# The hard wall in the point-contact radius of a breakdown path

## Result

A soft-breakdown path through a gate oxide is modelled as a quantum point contact: a narrow neck whose lowest transverse subband forms a barrier for electrons moving along it. The transmission of this barrier has two parameters, the height $\Phi$ of its top above the Fermi level and a slope $a$ with the dimension of an inverse energy. Let the neck have a circular cross-section and a hard wall, and let the conduction-band edge at its narrowest point lie at the Fermi level. Its radius $r_h$ and the width $t$ of the barrier at the Fermi level are then

$$
r_h=\frac{j\hbar}{\sqrt{2m\Phi}},\qquad t=\frac{\hbar a}{\pi}\sqrt{\frac{2\Phi}{m}}, \tag{1}
$$

where $m$ is the effective mass and $j$ = 2.405 is the first zero of the Bessel function $J_0$.

The assumption examined here is the hard wall. When it is replaced by a potential step of finite height $U>\Phi$, the same $\Phi$ and $a$ give the same width $t$ but a smaller radius,

$$
r=r_h-\delta-\left(\frac16+\frac{1}{24j^2}\right)\varepsilon^2\delta+O(\varepsilon^3\delta),\qquad
\delta=\frac{\hbar}{\sqrt{2mU}},\qquad \varepsilon=\sqrt{\frac{\Phi}{U}}. \tag{2}
$$

The first correction is the subtraction of the penetration length $\delta$. Its relative size,

$$
\frac{\delta}{r_h}=\frac{\varepsilon}{j}=\frac1j\sqrt{\frac{\Phi}{U}}, \tag{3}
$$

is independent of $m$ and $a$. For $\Phi$ = 1 eV and an assumed step $U$ = 3 eV it is 24.0 % of the hard-wall radius.

## Premises and conventions

Energies are measured from the Fermi level, in the limit of zero bias. The coordinate $z$ runs along the path, and $\rho$ is the distance from its axis. Equations (1) to (3) rest on five premises.

1. The electrons are independent and have one isotropic effective mass $m$, the same in the path and in the surrounding oxide. They cross the neck without scattering.
2. The path has a radius $R(z)$, whose smallest value is $r=R(0)$. The potential energy is $E_c(z)$ for $\rho<R(z)$ and $E_c(z)+U$ outside, with $U$ independent of $z$. The hard wall is the limit $U\to\infty$.
3. The motion is adiabatic and confined to the lowest subband: terms containing $z$-derivatives of the transverse wave function are dropped. An electron then moves along $z$ in the potential $W(z)=E_c(z)+E_\perp(R(z))$, where $E_\perp$ is the transverse ground-state energy measured from the local band edge.
4. This potential is an inverted parabola with its top at the narrowest point, $W(z)=\Phi-\tfrac12 m\omega^2z^2$.
5. The band edge at that point lies at the Fermi level, $E_c(0)=0$.

Since $E_\perp$ is positive, premise 4 requires the band edge to lie below the Fermi level wherever $W\le0$. Premises 3 to 5 give the condition that fixes the radius,

$$
E_\perp(r)=\Phi. \tag{4}
$$

## Where the hard wall enters

**The barrier width.** The transmission of an inverted parabola at energy $E$ is given by Kemble's formula,

$$
T(E)=\frac{1}{1+\exp[-a(E-\Phi)]},\qquad a=\frac{2\pi}{\hbar\omega}. \tag{5}
$$

Thus $\ln[T/(1-T)]=a(E-\Phi)$ is a straight line in $E$, with slope $a$ and a zero at $\Phi$. The parabola crosses the Fermi level at $z=\pm t/2$, where $\tfrac12m\omega^2(t/2)^2=\Phi$. Solving for $t$ and inserting $\omega=2\pi/(\hbar a)$ gives

$$
t=\frac{2}{\omega}\sqrt{\frac{2\Phi}{m}}=\frac{\hbar a}{\pi}\sqrt{\frac{2\Phi}{m}}=\frac{2a\Phi}{\pi k},\qquad k=\frac{\sqrt{2m\Phi}}{\hbar}. \tag{6}
$$

This step uses the shape of $W(z)$ and makes no use of the transverse boundary condition. At given $\Phi$ and $a$, the width is therefore the same for every wall height.

**The radius.** The transverse ground state $\psi(\rho)$ has no angular dependence. At $z=0$, with condition (4), it obeys

$$
\psi''+\frac{\psi'}{\rho}+k^2\psi=0\qquad(\rho<r).
$$

The solution that is regular on the axis is $J_0(k\rho)$. A hard wall demands $\psi(r)=0$, and a ground state has no node inside the wall, so $kr=j$. This is $r_h=j/k$, the first of equations (1). The hard wall has entered at this one step, through the condition $\psi(r)=0$.

## The neck with a finite wall

For finite $U>\Phi$ the wave function extends into the oxide, where

$$
\psi''+\frac{\psi'}{\rho}-\kappa^2\psi=0,\qquad \kappa=\frac{\sqrt{2m(U-\Phi)}}{\hbar}.
$$

The decaying solution is the modified Bessel function $K_0(\kappa\rho)$. With equal masses on the two sides, $\psi$ and $\psi'$ are continuous at $\rho=r$. Using $J_0'=-J_1$ and $K_0'=-K_1$, continuity of $\psi'/\psi$ reads

$$
k\,\frac{J_1(kr)}{J_0(kr)}=\kappa\,\frac{K_1(\kappa r)}{K_0(\kappa r)}.
$$

Introduce

$$
x=kr,\qquad \eta=\frac{k}{\kappa}=\frac{\varepsilon}{\sqrt{1-\varepsilon^2}},\qquad y=\kappa r=\frac{x}{\eta},
$$

together with the ratios $f(x)=J_0(x)/J_1(x)$ and $g(y)=K_0(y)/K_1(y)$. The matching condition becomes

$$
f(x)=\eta\,g(x/\eta). \tag{7}
$$

On the interval $0<x<j$ the left side runs from $+\infty$ to zero. The right side lies between zero and $\eta$, because $0<K_0<K_1$. Equation (7) therefore has a root in this interval. Such a root describes a bound state without a node, which is the ground state. The ground level falls strictly as the well is widened, since widening lowers the potential in a ring where the state has weight. Two different radii cannot then give the same $\Phi$, and the root is unique.

Two consequences follow. First, $x<j$, so $r_h$ is an upper bound on the radius for every finite $U>\Phi$. Second, equation (7) contains the single parameter $\Phi/U$, so the ratio $r/r_h=x/j$ is independent of the mass and of the slope $a$.

## The first correction

As $U$ grows at fixed $\Phi$, $\eta$ tends to zero and the root tends to $j$. Put $x=j-s$ and expand both sides of equation (7).

**Left side.** The relations $J_0'=-J_1$ and $J_1'=J_0-J_1/x$ give

$$
f'=-1-f^2+\frac{f}{x}.
$$

Starting from $f(j)=0$, this equation and its derivatives yield $f'(j)=-1$, $f''(j)=-1/j$ and $f'''(j)=-2+1/j^2$. Hence

$$
f(j-s)=s-\frac{s^2}{2j}+\left(\frac13-\frac{1}{6j^2}\right)s^3+O(s^4). \tag{8}
$$

**Right side.** The relations $K_0'=-K_1$ and $K_1'=-K_0-K_1/y$ give

$$
g'=-1+g^2+\frac{g}{y}.
$$

For large $y$, $g$ tends to 1. Inserting a series in $1/y$ and comparing powers gives $g=1-1/(2y)+3/(8y^2)+O(y^{-3})$, so that

$$
\eta\,g(x/\eta)=\eta-\frac{\eta^2}{2x}+\frac{3\eta^3}{8x^2}+O(\eta^4).
$$

At lowest order, comparison with equation (8) gives $s=\eta$. Then $1/x=1/j+\eta/j^2+O(\eta^2)$, and the right side becomes

$$
\eta\,g(x/\eta)=\eta-\frac{\eta^2}{2j}-\frac{\eta^3}{8j^2}+O(\eta^4). \tag{9}
$$

**Comparison.** With $s=\eta$, the quadratic terms of equations (8) and (9) are already equal, so $s$ has no term in $\eta^2$. Writing $s=\eta+b\eta^3$ and equating the cubic terms gives

$$
b+\frac13-\frac{1}{6j^2}=-\frac{1}{8j^2},\qquad b=-\frac13+\frac{1}{24j^2}.
$$

Finally, $\eta=\varepsilon+\varepsilon^3/2+O(\varepsilon^5)$ turns this into

$$
kr=j-\varepsilon-\left(\frac16+\frac{1}{24j^2}\right)\varepsilon^3+O(\varepsilon^4). \tag{10}
$$

Division by $k$, with $j/k=r_h$ and $\varepsilon/k=\delta$, proves equation (2). The first correction is of order $U^{-1/2}$, the term of order $U^{-1}$ vanishes, and the next correction is of order $U^{-3/2}$.

## What the hard-wall radius measures

Equation (10) holds for any cross-section of the path, with the local $E_\perp$ in place of $\Phi$. Since $\varepsilon=k\delta$, it can be written $k(R+\delta)=j+O(\varepsilon^3)$, or

$$
E_\perp(R)=\frac{\hbar^2j^2}{2m(R+\delta)^2}\left[1+O(\varepsilon^3)\right]. \tag{11}
$$

The length $\delta$ does not depend on $R$. To this order, a path with a finite wall and profile $R(z)$ has the same subband, and hence the same transmission, as a hard-walled path with profile $R(z)+\delta$. The transmission parameters thus determine the sum $r+\delta$, and a separate value of $U$ is needed to divide it into its two parts.

The matching condition also fixes the probability $P$ of finding the electron outside the wall at $z=0$. Scale the wave function so that $\psi(r)=1$. The standard integrals of squared Bessel functions give

$$
\int_0^r\psi^2\rho\,d\rho=\frac{r^2}{2}\left(1+\frac{1}{f^2}\right),\qquad
\int_r^\infty\psi^2\rho\,d\rho=\frac{r^2}{2}\left(\frac{1}{g^2}-1\right).
$$

With $f=\eta g$ and $1+1/\eta^2=1/\varepsilon^2$, their sum is $r^2/(2g^2\varepsilon^2)$. The outside share is therefore

$$
P=\varepsilon^2\left[1-g(y)^2\right]=\frac{\varepsilon^3}{j}+O(\varepsilon^4), \tag{12}
$$

where the last step uses $1-g^2=1/y+O(y^{-2})$. The escaped probability is of third order in $\varepsilon$, whereas the relative change of the radius is of first order.

## Size of the correction in a thin gate oxide

The setting is a soft-breakdown path with $\Phi$ = 1 eV in an SiO₂ layer 3 nm thick. The layer is represented by a model oxide with three assumed parameters: the step $U$ = 3 eV, a mass of 0.5 free-electron masses, and a slope $a$ = 10 eV⁻¹. All values below belong to this model.

Equation (1) gives $r_h$ = 0.664 nm and $t$ = 1.76 nm. The barrier is narrower than the oxide is thick, so both of its crossings of the Fermi level fit inside the layer. By equation (5), the transmission at the Fermi level is 4.54 × 10⁻⁵.

The expansion parameter is $\varepsilon$ = 0.577 and the penetration length is $\delta$ = 0.159 nm. The successive values of the radius are:

| Treatment of the wall | Radius (nm) | Excess over the root of equation (7) |
|---|---|---|
| Hard wall, equation (1) | 0.664 | 34.6 % |
| First correction, $r_h-\delta$ | 0.504 | 2.2 % |
| Both corrections in equation (2) | 0.495 | 0.38 % |
| Numerical root of equation (7) | 0.493 | 0 |

The first correction supplies 93.5 % of the full shift in radius. The hard-wall formula overstates the cross-sectional area $\pi r^2$ by 81 %. Because $t$ is unchanged, the ratio of barrier width to neck radius rises from 2.65 to 3.56. Equation (12), evaluated at the root, puts 9.5 % of the probability outside the wall, a smaller fraction than the 25.7 % by which the radius falls below $r_h$.

The same correction can be expressed as an energy. A neck whose actual radius is 0.664 nm, with the finite wall, has its subband top at 0.650 eV according to equation (11). Solving the matching condition for the energy at this radius gives 0.640 eV, in place of the hard-wall value of 1 eV. With $a$ held fixed, that lower barrier raises the transmission at the Fermi level by a factor of 37.

The dependence on the assumed step follows from repeating the calculation for other assumed values of $U$, at the same $\Phi$ and $m$:

| $U$ (eV) | $\delta$ (nm) | $\delta/r_h$ (%) | $r_h-\delta$ (nm) | $r$ from equation (7) (nm) |
|---|---|---|---|---|
| 2 | 0.195 | 29.4 | 0.469 | 0.446 |
| 3 | 0.159 | 24.0 | 0.504 | 0.493 |
| 5 | 0.123 | 18.6 | 0.540 | 0.536 |
| 10 | 0.0873 | 13.1 | 0.577 | 0.575 |

In each row the first-order radius lies between the root and $r_h$, and it removes more than four fifths of the difference between them. By equation (3), the first correction stays below a fraction $\lambda$ of $r_h$ when $U>\Phi/(j\lambda)^2$. For $\Phi$ = 1 eV and $\lambda=1/10$, this requires a step higher than 17.3 eV.

The radius from equation (7) climbs only slowly toward the hard-wall value as the wall is raised, while $r_h-\delta$ follows it closely except at the lowest steps, where the second correction in equation (2) removes much of the remaining gap. The four radii are plotted against $U$ on a logarithmic axis, at fixed $\Phi$ = 1 eV and a mass of 0.5 free-electron masses. The vertical lines mark the assumed step of 3 eV and the step of 17.3 eV at which $\delta$ has fallen to one tenth of $r_h$.

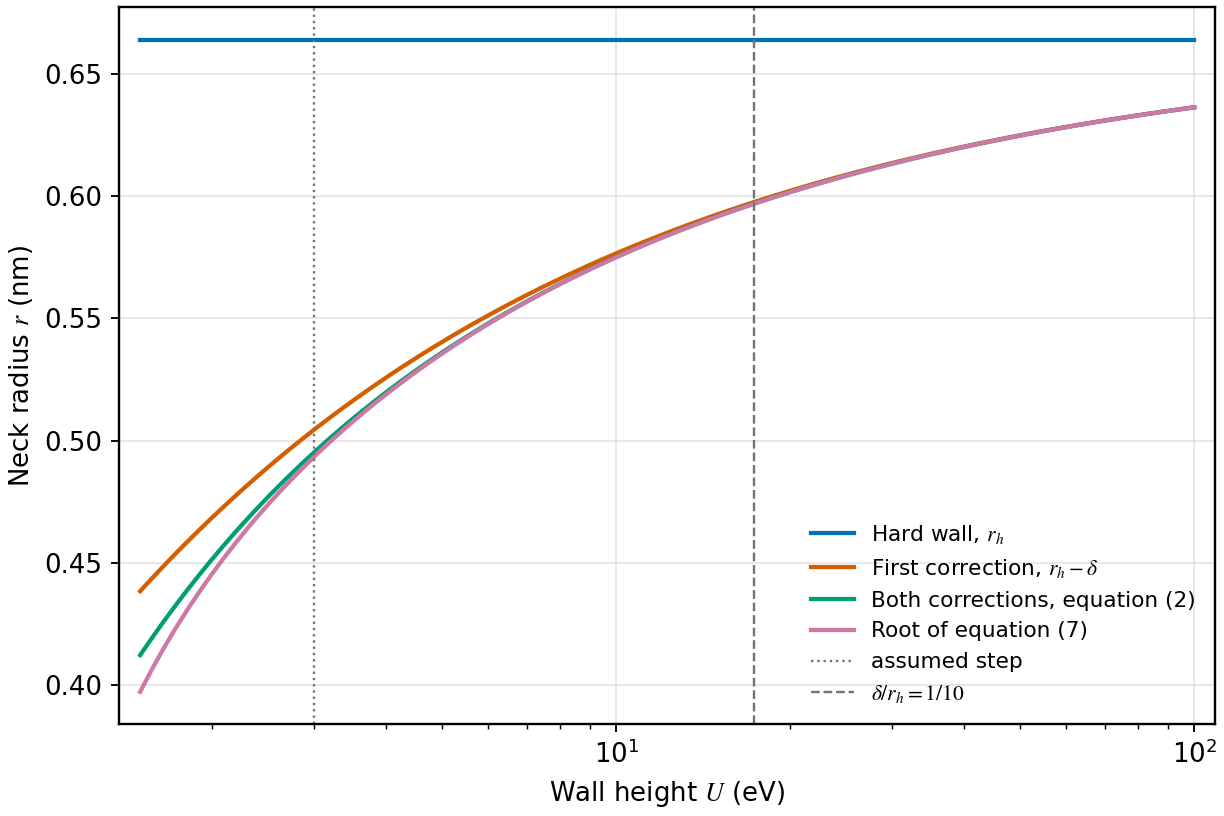

